Break-even time of a non-volatile flip-flop

A non-volatile flip-flop consists of a volatile latch, a magnetic tunnel junction that can hold a copy of its bit, and a switch that disconnects the latch from the supply. It can spend an idle interval in one of two ways. It can stay connected, with its clock stopped, and draw the constant idle power P_idle. Or it can be power gated: the bit is copied into the junction (store phase, duration t_s), the switch is held open (off phase, duration t_off), and then the switch is closed and the bit is read back (restore phase, duration t_r).

Every energy and power below is that delivered by a supply of constant voltage V. The elementary charge e is positive, the gyromagnetic ratio is taken as γ = 2μ_B/ħ > 0 with μ_B the Bohr magneton, and T is the temperature.

Problem 1. The time needed to reverse the junction

Model the free layer of the junction as a single magnetic moment of fixed magnitude μ and direction m, with polar angle θ and azimuth φ. The z axis is the easy axis and points toward the pole near which m starts. The anisotropy energy is E_b sin²θ, which corresponds to an effective field B = B_k cos θ ẑ with B_k = 2E_b/μ. The fixed layer is magnetised along the easy axis. A current I exerts a damping-like spin-transfer torque with an efficiency η that is the same for all angles and both current directions. With damping constant α and without thermal noise, the Landau–Lifshitz–Gilbert–Slonczewski equation is

dm/dt = −γ m × B + α m × dm/dt + γa m × (m × ẑ),  a = ħηI/(2eμ).  (1)

Positive I pushes m away from the starting pole. Find the critical current and the time that a constant current above it needs to carry m from an angle θ₀ < π/2 to the equator.

Solution. Let e_θ and e_φ be the spherical unit vectors, and let a prime denote d/dt. Then

dm/dt = θ′ e_θ + φ′ sin θ e_φ,
m × dm/dt = θ′ e_φ − φ′ sin θ e_θ,
m × ẑ = −sin θ e_φ,
m × (m × ẑ) = sin θ e_θ.

The two components of (1) are therefore

θ′ = −α φ′ sin θ + γa sin θ,
φ′ sin θ = γB_k cos θ sin θ + αθ′.

Inserting the second into the first gives (1 + α²)θ′ = γ sin θ (a − αB_k cos θ), or

τ_m θ′ = sin θ (i − cos θ),  (2)

where

τ_m = (1 + α²)/(αγB_k),  i = I/I_c,  I_c = 2eαμB_k/(ħη) = 4eαE_b/(ħη).  (3)

For 0 ≤ i < 1 a sufficiently small tilt decays. For i > 1 the right side of (2) is positive at every angle between the poles, so I_c is the critical current. If the current is turned off when θ > π/2, equation (2) with i = 0 still gives θ′ > 0, and damping completes the reversal. A pulse thus succeeds if it carries m past the equator.

With u = cos θ, equation (2) becomes τ_m du/dt = −(1 − u²)(i − u). The partial fractions

1/[(1 − u²)(i − u)] = 1/[2(i − 1)(1 − u)] + 1/[2(i + 1)(1 + u)] − 1/[(i² − 1)(i − u)]

can be integrated from u = 0 to u₀ = cos θ₀, which gives the switching time

t_sw(u₀)/τ_m = −ln(1 − u₀)/[2(i − 1)] + ln(1 + u₀)/[2(i + 1)] − ln[i/(i − u₀)]/(i² − 1).  (4)

The integrand is positive, so t_sw increases with u₀. It diverges as u₀ → 1, where the torque vanishes.

Problem 2. The store energy at a prescribed error probability

Let the starting direction have the Boltzmann distribution within the hemisphere θ < π/2, with thermal stability factor Δ = E_b/(k_B T), and let the subsequent motion follow (2). Every store applies one rectangular pulse of current I and length t_p, with the polarity set by the bit. Find the pulse length for which a required reversal fails with probability w, in the limit Δ ≫ 1 and w ≪ 1. Then find the store energy.

Solution. The element of solid angle is proportional to du, and the energy is E_b(1 − u²), so the probability density of the starting value of u is proportional to exp(Δu²) on 0 < u < 1. Define u_p by t_sw(u_p) = t_p. Since t_sw is increasing, the pulse fails for starting values above u_p, and

w = ∫[u_p, 1] exp(Δu²) du / ∫[0, 1] exp(Δu²) du,  (5)

where the brackets give the limits of integration.

Put ε = 1 − u_p. For Δε ≪ 1 the numerator tends to ε exp Δ. For Δ ≫ 1 the denominator is dominated by the neighbourhood of u = 1, where u² ≈ 1 − 2(1 − u), and tends to (exp Δ)/(2Δ). Hence w ≈ 2Δε, and the condition Δε ≪ 1 is the condition w ≪ 1.

In (4), set 1 − u₀ = w/(2Δ) in the divergent term and u₀ = 1 in the other two. The result is

t_p = τ_m [ln(2Δ/w) + b(i)]/[2(i − 1)],  (6)

b(i) = [(i − 1) ln 2 − 2 ln(i/(i − 1))]/(i + 1).

If the junction already holds the bit, the pulse has i < 0 in the convention of Problem 1, and (2) drives m toward its starting pole. The error probability of a store with arbitrary data is therefore at most w.

The write driver is taken to draw the regulated current I from the supply. The supply then delivers V I t_p, however the voltage divides between driver and junction. Let E_ctl be all other energy drawn during the store phase, including control signals and leakage. Then

E_store = E_ctl + V I t_p = E_ctl + V Q₀ i [ln(2Δ/w) + b(i)]/[2(i − 1)],  (7)

with the characteristic charge

Q₀ = I_c τ_m = (1 + α²) eμ/(ημ_B).

At fixed current and fixed E_ctl the store energy grows logarithmically as w is reduced. Each factor of ten in w costs

E_dec = V Q₀ i ln 10/[2(i − 1)].  (8)

Problem 3. The off power and the restore energy

The latch is fed from an internal rail of voltage v and capacitance C to ground. Model its leakage as a constant conductance G from the rail to ground. The switch between supply and rail is a short circuit when closed and a conductance g when open. Its control electrode, of capacitance C_g, is charged from the supply and discharged to ground once in each gating cycle. Reading the junction, together with all other consumption in the restore phase apart from charging C and C_g, takes the energy E_read.

Find P_idle, the steady power P_off with the switch open, and the energy drawn during the off and restore phases together.

Solution. With the switch closed v = V, so P_idle = GV². After the switch opens at t = 0, charge conservation on the rail requires

C dv/dt = g(V − v) − Gv,  v(0) = V.

Define κ = G/(G + g) and τ_v = C/(G + g). The solution is

V − v(t) = κV [1 − exp(−t/τ_v)].  (9)

The supply current is g(V − v), and the supply power is gV(V − v). For t ≫ τ_v this tends to

P_off = κgV² = (1 − κ)P_idle.

The power saved in the steady off state is

P_net = P_idle − P_off = κGV².  (10)

Integrating the supply power over the off phase gives

P_off t_off − P_off τ_v [1 − exp(−t_off/τ_v)],

in which P_off τ_v = κ(1 − κ)CV². When the switch closes, the supply replaces the charge C[V − v(t_off)] that the rail has lost. It delivers this charge at the voltage V, so by (9) the recharging takes the energy

κCV² [1 − exp(−t_off/τ_v)].

Since κ − κ(1 − κ) = κ², the two contributions add up to

P_off t_off + E_rail [1 − exp(−t_off/τ_v)],  E_rail = κ²CV² = P_net τ_v.  (11)

The control electrode takes the charge C_g V from the supply and hence the energy C_g V² per cycle. We assign this overhead and that of the rail to the restore energy:

E_restore = E_read + C_g V² + E_rail.  (12)

The energy drawn during the off and restore phases is then

E_restore + P_off t_off − E_rail exp(−t_off/τ_v).  (13)

For t_off ≫ τ_v this becomes a fixed overhead plus a constant power times the off time. With the definitions (7) and (12), every gating overhead of the model is contained in E_store or E_restore.

Problem 4. The break-even time

(a) Suppose that a gating cycle draws fixed energies E_store and E_restore, which include all overheads, and a constant power P_off during the off phase. Find the off time above which gating saves energy, first with finite t_s and t_r and then in the limit of short transitions.

(b) In that limit, find the fraction of the idle energy that is saved.

(c) Find how the threshold changes when the exponential term of (13) is kept.

Solution. (a) The two alternatives must be compared over the same interval, of length t_s + t_off + t_r. Both begin and end with a powered latch that holds the bit. They draw

E_on = P_idle (t_s + t_off + t_r),
E_gated = E_store + P_off t_off + E_restore.

The saving S = E_on − E_gated is

S = P_net t_off − (E_store + E_restore)(1 − δ),  (14)

where

δ = P_idle (t_s + t_r)/(E_store + E_restore).

The number δ compares the energy that the ungated flip-flop would have leaked during the transitions with the energy that the transitions cost. We take δ < 1. If P_idle ≤ P_off, both terms of (14) work against gating and no off time gives a saving. If P_idle > P_off, S increases linearly with t_off and passes through zero at

t₀ = (1 − δ) t_BE,  (15)

where

t_BE = (E_store + E_restore)/(P_idle − P_off).  (16)

This is the break-even time. Short transitions mean δ ≪ 1, and by (15) the relative change of the threshold due to the transition times is δ. In the limit δ → 0,

S = (P_idle − P_off)(t_off − t_BE),  (17)

so gating saves energy if and only if t_off > t_BE. The premises of this statement are constant powers with P_idle > P_off, fixed store and restore energies that include all overheads, and δ → 0. Its derivation does not use the particular models of Problems 1 to 3.

(b) Dividing (17) by the ungated energy P_idle t_off gives

f = (1 − P_off/P_idle)(1 − t_BE/t_off).  (18)

For long off times f approaches 1 − P_off/P_idle, which equals κ in the circuit of Problem 3. It reaches half of this limit at t_off = 2t_BE and nine tenths of it at t_off = 10t_BE.

(c) By (13), the gated energy is lower than in part (a) by E_rail exp(−t_off/τ_v). With E_rail = P_net τ_v, the saving becomes

S = P_net [t_off − t₀ + τ_v exp(−t_off/τ_v)].

Its derivative with respect to t_off is P_net [1 − exp(−t_off/τ_v)], which is positive for t_off > 0. Take t₀ > τ_v, so that S is negative at t_off = 0. There is then a single positive zero t*.

Put y = (t* − t₀)/τ_v. The condition S = 0 reads y = −exp(−t*/τ_v), which shows that −1 < y < 0. Substituting t* = t₀ + yτ_v turns it into y exp y = −exp(−t₀/τ_v). The solution with y > −1 is the principal branch W₀ of the Lambert function, so

t* = t₀ + τ_v W₀(−exp(−t₀/τ_v)).  (19)

Since W₀(x) ≈ x for small x, the shift t₀ − t* tends to τ_v exp(−t₀/τ_v) for t₀ ≫ τ_v.

Both corrections lower the threshold: t* < t₀ ≤ t_BE. In this circuit t_off > t_BE is therefore sufficient for a saving, and it also becomes necessary in the limit δ → 0, τ_v/t_BE → 0.

Problem 5. Limits on the use of the threshold

(a) During the off phase the junction holds the sole copy of the bit. Let it reverse thermally, in either direction, at the Néel–Arrhenius rate Γ = f₀ exp(−Δ), with attempt frequency f₀. Find the range of off times that save energy and keep the probability of a retention error below p_max < 1/2.

(b) Suppose the length t_i of an idle interval is not known in advance. A controller waits for a time t_w and gates the flip-flop if the interval has not yet ended. Use fixed overheads and δ → 0, and count as the cost of an interval the energy in excess of P_off t_i. Which t_w minimises the worst-case ratio of this cost to that of a controller that knows t_i?

Solution. (a) Let p(t) be the probability that a correctly stored bit is wrong at time t. Correct bits are lost at the rate Γ(1 − p) and wrong ones are turned back at the rate Γp, so

dp/dt = Γ(1 − 2p),  p(t) = [1 − exp(−2Γt)]/2.

This function increases with t and reaches p_max at

t_max = −ln(1 − 2p_max)/(2Γ).  (20)

For p_max ≪ 1 this reduces to t_max ≈ (p_max/f₀) exp Δ. The required range is

t_BE < t_off < t_max,

and it exists if t_max > t_BE.

(b) Staying powered for a time t costs P_net t. One gating cycle costs E_store + E_restore, which by (16) equals P_net t_BE. A controller that knows t_i chooses the cheaper alternative at the start and pays P_net min(t_i, t_BE).

The waiting controller pays P_net t_i if t_i ≤ t_w, and P_net (t_w + t_BE) if t_i > t_w. In the first case the ratio of the two costs is at most max(1, t_w/t_BE). In the second it is (t_w + t_BE)/min(t_i, t_BE), which is greatest when the interval ends just after the flip-flop has been gated. The worst case over all t_i is thus

r = (t_w + t_BE)/min(t_w, t_BE) = 1 + max(t_w/t_BE, t_BE/t_w).

One of the two arguments of the maximum is at least 1, and both equal 1 at t_w = t_BE. The best waiting time is therefore the break-even time itself, and with it the cost is at most twice that of the controller that knows t_i.

Problem 6. A spin-transfer flip-flop

A spin-transfer flip-flop has the store energy E_store = 200 fJ and the idle leakage P_idle = 10 nW.

(a) What bound on t_BE follows from these two data alone?

(b) Find t_BE for a model circuit with the assumed values V = 0.8 V, C = 20 fF, C_g = 5 fF, g = 1 nS and E_read = 10 fJ.

(c) Assume further a write current I = 50 μA, a control energy E_ctl = 20 fJ, a store phase as long as the write pulse, and a restore phase of t_r = 2 ns. Check the two limits under which (16) is the threshold.

(d) Assume a model junction with Δ = 40 at T = 300 K, B_k = 0.6 T, α = 0.01, η = 0.6 and f₀ = 1 ns⁻¹. Find the write error probability, the change of t_BE when that probability is reduced tenfold, and the longest off time for a permitted retention error p_max = 10⁻⁶.

(e) Compare the gated and ungated energies for off times of 10, 100 and 1000 μs.

Solution. (a) Neither E_restore nor P_off is negative, so (16) gives

t_BE ≥ E_store/P_idle = 20 μs.

Equality holds for a flip-flop that restores at no cost and draws no power when off.

(b) The leakage conductance of the latch is G = P_idle/V² = 15.6 nS. It follows that κ = 0.940 and τ_v = 1.20 μs. The powers of Problem 3 are

P_off = 0.602 nW,  P_net = 9.40 nW.

The rail contributes E_rail = 11.3 fJ and the control electrode of the switch C_g V² = 3.20 fJ. With the read energy, (12) gives E_restore = 24.5 fJ. The break-even time of the model is

t_BE = (224.5 fJ)/(9.40 nW) = 23.9 μs.

It exceeds the bound of part (a) by the factor (1 + E_restore/E_store)/κ = 1.19. The store accounts for 89 percent of the energy that the off phase has to recover.

(c) By (7), the pulse length is

t_p = (E_store − E_ctl)/(VI) = 4.50 ns.

During the two transitions the ungated flip-flop would leak P_idle (t_s + t_r) = 0.065 fJ, so δ = 2.9 × 10⁻⁴. By (15), the finite transition times lower the threshold by 6.9 ns.

The ratio t₀/τ_v is 19.9, and by (19) the incomplete discharge of the rail lowers the threshold by a further 2.9 × 10⁻¹⁵ s. Together the two corrections are less than one part in a thousand of t_BE.

(d) The barrier is E_b = Δk_B T = 1.03 eV, and the moment is μ = 2E_b/B_k = 5.95 × 10⁴ μ_B. Equation (3) gives I_c = 16.8 μA and τ_m = 0.948 ns, so that i = 2.98, Q₀ = 15.9 fC and b(i) = 0.139. Solving (6) for the error probability gives

w = 2Δ exp[b(i) − 2(i − 1)t_p/τ_m] = 6.3 × 10⁻⁷.

Numerical evaluation of (4) and (5), without the limits Δ ≫ 1 and w ≪ 1, gives 6.2 × 10⁻⁷. Both values belong to the model of Problem 2, in which temperature enters through the starting angle.

By (8), a tenfold reduction of w at the same current and the same E_ctl adds E_dec = 22.0 fJ to the store energy. It lengthens the break-even time by E_dec/P_net = 2.35 μs.

The thermal reversal rate is Γ = 4.25 × 10⁻⁹ s⁻¹, and (20) gives t_max = 235 s. This is 9.9 × 10⁶ times t_BE, so the range found in Problem 5 exists.

(e) With fixed overheads and δ → 0, the ungated energy is P_idle t_off, the gated energy is E_store + E_restore + P_off t_off, and the saved fraction follows from (18).

t_off (μs) | ungated (fJ) | gated (fJ) | saved (percent)
10 | 100 | 231 | -130.5
100 | 1000 | 285 | 71.5
1000 | 10000 | 826 | 91.7

The first off time is shorter than t_BE, and gating more than doubles the energy drawn. The other two are longer than t_BE, and the saved fraction rises toward its limit of 94.0 percent.

A controller that waits for t_w = t_BE leaves the flip-flop powered through the first interval and avoids that loss. In each of the other two intervals it draws P_net t_BE = 224.5 fJ more than the gated entry of the table.

The energy drawn by the ungated flip-flop and by one gated without waiting is plotted against the off time for δ → 0, with P_idle = 10 nW, P_off = 0.602 nW and the fixed overhead E_store + E_restore = 224.5 fJ. At short off times the gated energy is nearly all overhead, and the ungated line crosses it at t_BE = 23.9 μs. At long off times the gated energy approaches P_off t_off, which is 6.0 percent of the ungated energy.

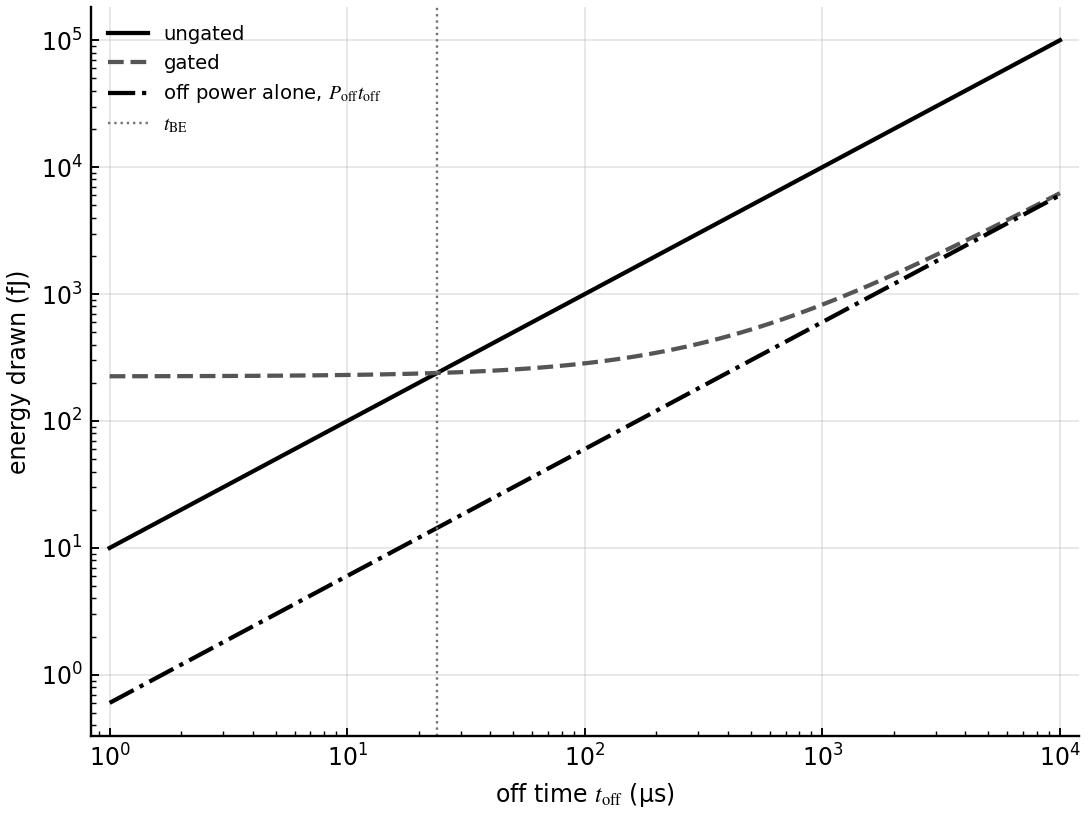

For a store energy of 200 fJ and an idle leakage of 10 nW, the break-even time is thus at least 20 μs. With the assumed restore circuit and switch it is 23.9 μs, and with the assumed junction gating both saves energy and meets the retention requirement for off times between this value and 235 s.